# Square-root penetration in a lateral channel: the forgotten wall

During a precursor pulse of atomic layer deposition, a zone of saturated surface advances into a narrow channel. Its depth follows from a balance between the molecules that diffuse in and the molecules that the walls consume. The first derivation below is **wrong**, because it counts one wall in this balance where there are two.

## Model and conventions

The channel has height $H$, width $w\gg H$ and length $L\gg H$. The coordinate $z$ runs from the entrance at $z=0$ to the closed end, and $x(t)<L$ denotes the coated depth. Floor and ceiling have the same surface chemistry. At $t=0$ both are bare and the channel is empty. We take the limit $H/w\to0$, which removes the side walls, and count molecules per unit width. The premises are:

1. The entrance is held at the ideal-gas density $n_0=p/k_BT$, with precursor pressure $p$ and temperature $T$. Molecules of mass $m$ have the mean speed $v=\sqrt{8k_BT/\pi m}$. The entrance flux $J_0=n_0v/4$ is the rate at which they strike unit area of surface there, as distinct from the net flux along the channel.
2. Molecules collide with the walls and not with each other. Transport obeys Fick's law with the constant Knudsen diffusivity $D=2Hv/3$. The model adopts this value by evaluating the tube formula $dv/3$ at the hydraulic diameter $d=2wH/(w+H)\to2H$, which is four times the cross-section $wH$ divided by the perimeter $P=2(w+H)$.
3. A wall binds $N_0$ molecules per unit area irreversibly and is then inert.
4. The front is sharp and supply-limited: the walls are saturated for $z<x$ and bare for $z>x$, and the gas density vanishes at $z=x$.
5. The density profile is quasi-steady: storage of molecules in the gas is omitted from the balance.

## The wrong attempt

*This attempt contains a faulty line, and its result, Eq. (4), is wrong.*

Behind the front the walls consume nothing, so the density obeys $\partial^2n/\partial z^2=0$. With $n=n_0$ at the entrance and $n=0$ at the front,

$$n(z,t)=n_0\left(1-\frac{z}{x}\right). \tag{1}$$

The current per unit width is the diffusive flux times the height:

$$I=-DH\,\frac{\partial n}{\partial z}=\frac{DHn_0}{x}. \tag{2}$$

In a time $dt$ this current delivers $I\,dt$ molecules to the front. The attempt lets them saturate a strip of wall of length $dx$:

$$I\,dt=N_0\,dx. \qquad\text{(wrong)} \tag{3}$$

Combining Eqs. (2) and (3) and integrating from $x=0$ gives $x_{\mathrm w}^2=2DHn_0t/N_0$, where the subscript marks the wrong result. Since $Dn_0=(2Hv/3)(4J_0/v)=8HJ_0/3$,

$$x_{\mathrm w}=H\sqrt{\frac{16J_0t}{3N_0}}. \qquad\text{(wrong)} \tag{4}$$

## The symptom

Equation (4) has the dimension of a length and is proportional to $H\sqrt t$. The correct result, derived below, shares both properties, so neither a dimensional check nor a scaling test exposes the slip. A count of molecules does.

For a depth that grows as $\sqrt t$, the integral of $1/x$ over time is $2t/x(t)$. According to the attempt, the number of molecules per unit width that have passed the entrance is therefore

$$Q_{\mathrm w}=\int_0^t\frac{DHn_0}{x_{\mathrm w}(t')}\,dt'=\frac{2DHn_0t}{x_{\mathrm w}(t)}=N_0x_{\mathrm w}. \tag{5}$$

Now count the molecules bound in the coating. The channel is symmetric under reflection in its mid-plane, so floor and ceiling are coated to the same depth. Together they have consumed $2N_0x_{\mathrm w}$ molecules per unit width.

**The coating has taken up twice as many molecules as have entered the channel.** The channel was empty at the start, so there is no other source, and Eq. (4) violates conservation of molecules.

## The faulty line

Equations (1) and (2) describe transport through the saturated zone and remain valid. The fault lies in Eq. (3). When the front advances by $dx$, it saturates an area $w\,dx$ on the floor and another $w\,dx$ on the ceiling. The current $I$ flows through the whole gap and has to supply both.

The attempt is thus inconsistent about the perimeter. It uses $P=2w$ in the diffusivity, where both walls scatter molecules, and $P=w$ in the consumption. Equation (3) would be the balance for a channel with one reactive wall and one inert wall.

## The mended derivation

With both walls counted, the balance at the front is

$$2N_0\,\frac{dx}{dt}=\frac{DHn_0}{x}. \tag{6}$$

Integration from $x(0)=0$ gives $x^2=DHn_0t/N_0$, and inserting $Dn_0=8HJ_0/3$ yields

$$\boxed{\,x=H\sqrt{\frac{8J_0t}{3N_0}}\,} \tag{7}$$

under premises 1 to 5 and for $x<L$. The square root arises because the supply falls as $1/x$ while the demand per unit advance stays constant. The count of molecules now closes: the number that have entered is $Q=2DHn_0t/x=2N_0x$, equal to the number consumed by the two walls.

Setting $x=L$ gives the pulse length needed to coat the whole channel:

$$t_L=\frac{3N_0}{8J_0}\left(\frac{L}{H}\right)^2. \tag{8}$$

### Condition for a sharp front

To turn premise 4 into a condition on the parameters, replace it by Langmuir kinetics. Let $\theta$ be the saturated fraction of the surface and $s$ the sticking probability on a bare wall. Then

$$N_0\frac{\partial\theta}{\partial t}=s(1-\theta)\frac{nv}{4},\qquad DH\frac{\partial^2n}{\partial z^2}=2N_0\frac{\partial\theta}{\partial t}.$$

In terms of the local dose $u=(sv/4N_0)\int_0^t n\,dt'$, the first equation gives $\theta=1-e^{-u}$. The second, integrated over time, becomes

$$\ell^2u''=1-e^{-u},\qquad \ell^2=\frac{2DH}{sv}=\frac{4H^2}{3s}, \tag{9}$$

where primes on $u$ denote derivatives with respect to $z$. Ahead of the front $u\ll1$, and the coverage decays as $e^{-z/\ell}$.

For a semi-infinite channel, $u$ and $u'$ vanish at large $z$. Multiplying Eq. (9) by $u'$ and integrating gives $\ell^2u'^2=2(u-1+e^{-u})$. At the entrance $u=u_0=sJ_0t/N_0$, and Eq. (7) can be written as $x=\ell\sqrt{2u_0}$. The equivalent coated depth is then

$$x_{\mathrm{eq}}=\int_0^\infty\theta\,dz=-\ell^2u'(0)=x\sqrt{1-\frac{1-e^{-u_0}}{u_0}}. \tag{10}$$

For $u_0\gg1$ the decay length is short compared with $x$, and $x_{\mathrm{eq}}$ tends to Eq. (7).

## Size of the error for diethylzinc

Take diethylzinc, of molecular mass 123.5 amu, at 20 Pa and 450 K without carrier gas. The channel is 2 µm high and 500 µm long, and the pulse lasts 0.2 s. The model assumes a saturation density $N_0$ of 5 nm⁻², a sticking probability of 0.05 and a hard-sphere diameter $\sigma$ of 0.6 nm. The results that follow belong to this model.

The mean speed is 278 m/s, the diffusivity 3.70 cm²/s and the entrance flux 2.24 × 10¹⁹ cm⁻² s⁻¹. The premises can be checked with these values:

- The mean free path at the entrance, $k_BT/(\sqrt2\,\pi\sigma^2p)$, is 97 times the channel height (premise 2).
- The entrance dose $u_0$ is 447 and the decay length $\ell$ is 10.3 µm. Equation (10) lies 0.11 % below Eq. (7) (premise 4).
- The gas behind the front holds $n_0Hx/2$ molecules per unit width. This is a fraction $n_0H/4N_0$ of the number consumed, here 3.2 × 10⁻⁴ (premise 5).

The two derivations give:

| Quantity | One wall counted (wrong) | Both walls counted |
|---|---|---|
| Coated depth after the pulse (µm) | 437 | 309 |
| Molecules that have entered, per µm of width | 2.18 × 10⁹ | 3.09 × 10⁹ |
| Molecules needed to coat both walls to that depth, per µm of width | 4.37 × 10⁹ | 3.09 × 10⁹ |
| Pulse length to coat the whole channel (s) | 0.262 | 0.524 |

The ratio of Eq. (4) to Eq. (7) is $\sqrt2$, independent of $H$, $J_0$, $t$ and $N_0$. The slip therefore overestimates the depth by 41.4 %, which here is 128 µm.

Quantities that depend on the square of the depth are wrong by a factor of 2. Solving Eq. (4) for $N_0$ with the correct depth returns 10 nm⁻², twice the value put into the model. A pulse length chosen from Eq. (4) to coat the whole channel is half of $t_L$. With that pulse the front stops at $L/\sqrt2$, or 354 µm, and the last 146 µm of both walls, 29.3 % of the channel length, remain bare.

The coated depth is plotted against the pulse length for diethylzinc at 20 Pa and 450 K, with $H$ = 2 µm and $N_0$ = 5 nm⁻², and both curves are cut off at the channel length $L$ = 500 µm. Both grow as $\sqrt t$, but the wrong Eq. (4) reaches the closed end after only 0.262 s. At that moment the front of Eq. (7) stands at $L/\sqrt2$, and it arrives at the end only at $t_L$ = 0.524 s.

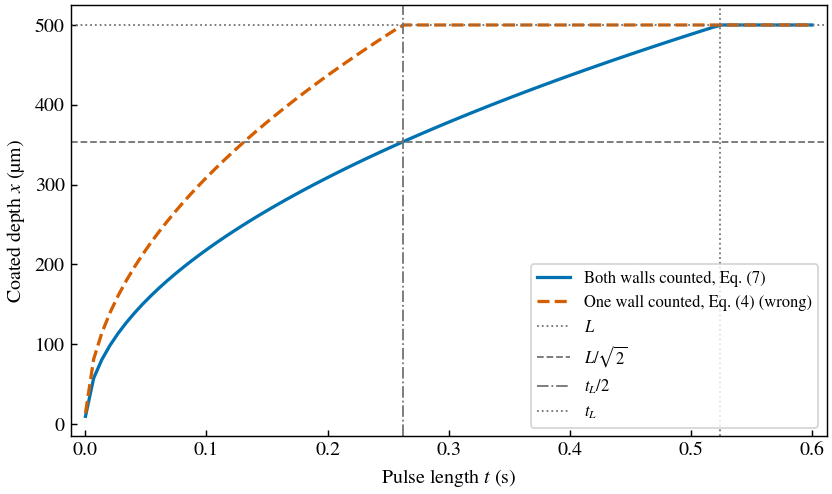

